Dear colleague,

Take a flash memory die that passed its final test while the dies around it were hit by a particle shower from a deposition chamber. The expected number of latent defects it carries is

m = g L (a + k) / (a + (n + 1) L).

Here L is the mean number of killer defects per die, a is the clustering parameter, n is the number of neighbours, k is the total number of killer defects counted on them, and g is the mean number of latent defects per killer defect. A killer defect makes a die fail the final test, and a latent defect passes that test and fails later. Below I derive m, then push each parameter to its limits and mark where one regime gives way to the next.

WHERE THE FORMULA COMES FROM

The premises are these. The die and its n neighbours share one density Λ, in killer defects per die. Over many such blocks Λ follows a gamma distribution with shape a and mean L, so its probability density is proportional to Λ^(a−1) exp(−aΛ/L). Small a means strong clustering. Given Λ, killer counts on different dies are independent Poisson numbers with mean Λ, and the latent count on our die is a Poisson number with mean gΛ, independent of all killer counts. The test catches every killer defect.

Our die is good with probability exp(−Λ). The neighbours' total is Poisson with mean nΛ, so it contributes a factor proportional to Λ^k exp(−nΛ). Multiplying the three factors gives

p(Λ | good, k) ∝ Λ^(a+k−1) exp[−(n + 1 + a/L) Λ].

This is again a gamma density, with shape s = a + k and scale

θ = 1/(n + 1 + a/L) = L/(a + (n + 1) L).

Its mean is sθ. Given Λ, the latent count does not depend on the killer counts, so m = g s θ, which is the formula above. It is linear in k, and each further killer defect on the neighbours adds gθ.

DIMENSIONAL ANALYSIS

Let A be the die area and D the mean killer density per unit area. The remaining quantities a, n, k and g are pure numbers. Since m is a pure number too, A and D can enter it through their product alone, L = A D. The formula allows one more reduction. With

u = (n + 1) L / a,

it becomes

m (n + 1) / [g (a + k)] = u / (1 + u).

Data for any die size, density, clustering and block size therefore fall on one curve when plotted this way. The same number u sets the balance between prior knowledge and the count. With w = u/(1 + u),

m/g = (1 − w) L + w k/(n + 1).

The second average runs over n + 1 dies because our good die belongs to the sample and contributes a zero.

In the limits below, one quantity varies while the others, including the observed k, stay fixed, unless I say otherwise.

MEAN DEFECT LEVEL L

For u ≪ 1, expand 1/(1 + u) = 1 − u + …:

m ≈ g L (1 + k/a) [1 − (n + 1) L/a].

The risk is proportional to L, and the count multiplies it by 1 + k/a. For u ≫ 1, expand in 1/u:

m ≈ g (a + k)/(n + 1) × [1 − a/((n + 1) L)].

The risk levels off, and L drops out of the leading term. The two leading terms meet at u = 1, that is at L = a/(n + 1), or D = a/((n + 1) A). There the full formula gives half their common value.

CLUSTERING a

Subtracting g L from m gives a form that holds for every a:

m/(g L) = 1 + [k − (n + 1) L]/[a + (n + 1) L].

For large a this becomes

m ≈ g L {1 + [k − (n + 1) L]/a}.

The neighbours lose their influence as 1/a. The correction changes sign at k = (n + 1) L: above this count the neighbourhood raises the estimate over g L, below it the estimate drops.

For small a the cases k ≥ 1 and k = 0 part ways:

k ≥ 1: m ≈ g k/(n + 1) × {1 + a [1/k − 1/((n + 1) L)]},
k = 0: m ≈ g a/(n + 1) × [1 − a/((n + 1) L)].

With strong clustering, a clean neighbourhood sends the risk to zero in proportion to a, while a single killer defect keeps it finite.

For k ≥ 1 there are two crossovers in a: one at a = k, from the numerator, and one at a = (n + 1) L, from the denominator. If they lie far apart, a middle regime opens between them. For (n + 1) L ≪ a ≪ k it is m ≈ g L k/a, with relative correction a/k − (n + 1) L/a. For k ≪ a ≪ (n + 1) L it is m ≈ g a/(n + 1), with relative correction k/a − a/((n + 1) L).

NUMBER OF NEIGHBOURS n

Write the denominator of m as a + L + nL. For n ≪ 1 + a/L,

m ≈ g L (a + k)/(a + L) × [1 − n L/(a + L)],

and for n ≫ 1 + a/L,

m ≈ g (a + k)/n × [1 − (1 + a/L)/n].

The crossover is at n = 1 + a/L. The second form falls as 1/n because the same k is spread over more dies. If instead the rate r = k/n is held fixed while the block grows, and all its dies still share one Λ, then

m/g ≈ r + [a (1 − r/L) − r]/n.

The estimate tends to g r. In the bracket, the first term is the remaining pull towards L, and the final −r comes from our own die having passed.

NEIGHBOUR COUNT k

Since m = gθ(a + k), the two regimes are m ≈ gθa with relative correction k/a, and m ≈ gθk with relative correction a/k. They cross at k = a. The relative spread of Λ after the count is 1/√(a + k), so a higher count gives a sharper relative estimate as well as a higher one.

A fair baseline is a good die whose neighbours have not been looked at. Setting n = 0 and k = 0 gives

m_good = g L a/(a + L),

which is less than g L, because passing the test is itself evidence for a low Λ. Averaging m over the k found around good dies must return m_good. As m is linear in k, m equals m_good at the mean of that count, k = n a L/(a + L).

LATENT RATIO g

The mean m is proportional to g throughout. The probability P that the die carries at least one latent defect is not. Averaging exp(−gΛ) over the gamma density of Λ gives

P = 1 − (1 + gθ)^(−s), with s = a + k.

For small gθ, expansion to second order gives

P ≈ m − (m²/2)(1 + 1/s).

For large gθ,

1 − P ≈ (gθ)^(−s) × [1 − s/(gθ)].

Taking P = 1/2 as the crossover and using gθ = m/s puts it at m = s (2^(1/s) − 1).

NUMBERS FOR THE SHOWER

Take a model die of area 0.8 cm² with 8 neighbours, on which 6 killer defects are counted. The model parameters are assumed: D = 0.15 per cm², a = 0.5 and g = 0.02. The results belong to this model. They give L = 0.120 and u = 2.16.

The crossover density is 0.0694 per cm², so the model sits on the high-density side. It is still close to the crossover: the full formula gives 0.684 of the levelled-off value, whereas the expansion with its first correction gives 0.537. Here I would use the full formula.

The other crossovers are at n = 5.17, which the block exceeds, and at a = 1.08 and a = 6, both above the assumed a. The crossover in k lies below one defect, so the first killer defect found on a neighbour already more than doubles the estimate for a clean neighbourhood.

A clean neighbourhood is compared with neighbourhoods carrying 1, 3 and 6 killer defects in the plot of 1000 m against a, with L = 0.120, n = 8 and g = 0.02 held fixed. Towards small a the curve for k = 0 falls in proportion to a, while the other three level off at separate heights. Towards large a all four draw together near g L, which is 2.40 per thousand.

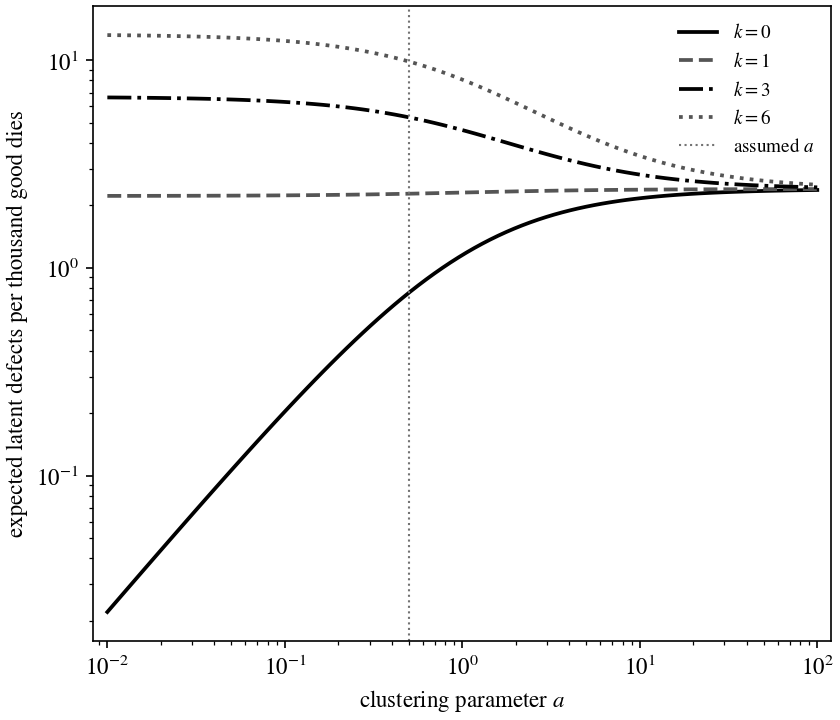

Expected latent defects per thousand good dies, and the ratio to the baseline m_good:

k = 0: 0.759, ratio 0.392
k = 1: 2.28, ratio 1.18
k = 3: 5.32, ratio 2.75
k = 6: 9.87, ratio 5.10
k = 12: 19.0, ratio 9.81

The baseline itself is 1.94 per thousand. It corresponds to k = 0.774, so a clean neighbourhood lies below it and a single killer defect lies above it.

For the die with 6 killer defects around it, P is 9.817 per thousand against an expected count of 9.873 per thousand. The crossover to P = 1/2 would need m = 0.731, so this die is in the small-g regime.

WHAT THIS MEANS FOR A SCREEN

Suppose you scrap good dies whose expected latent count exceeds a limit M. Solving m = M for k gives

k_c = (M/g)(n + 1 + a/L) − a.

For L ≪ a/(n + 1), the sum k_c + a falls as 1/L. For L ≫ a/(n + 1), k_c levels off at M (n + 1)/g − a. With M set at 5 per thousand, the model gives k_c = 2.79: a good die with two killer defects around it stays, and one with three goes.

Please send me defect counts, not the number of failed neighbours. If f ≥ 1 neighbours failed and their defects were not counted, the factor Λ^k exp(−nΛ) is replaced by

(1 − exp(−Λ))^f exp(−(n − f)Λ).

Relative to the factor for k = f, this carries an extra weight [(exp(Λ) − 1)/Λ]^f. That weight grows with Λ, so the expected latent count is higher than the linear formula gives with f put in place of k. For f = 6 the model yields 13.3 per thousand instead of 9.87. The difference arises because a failed die may hold more than one killer defect.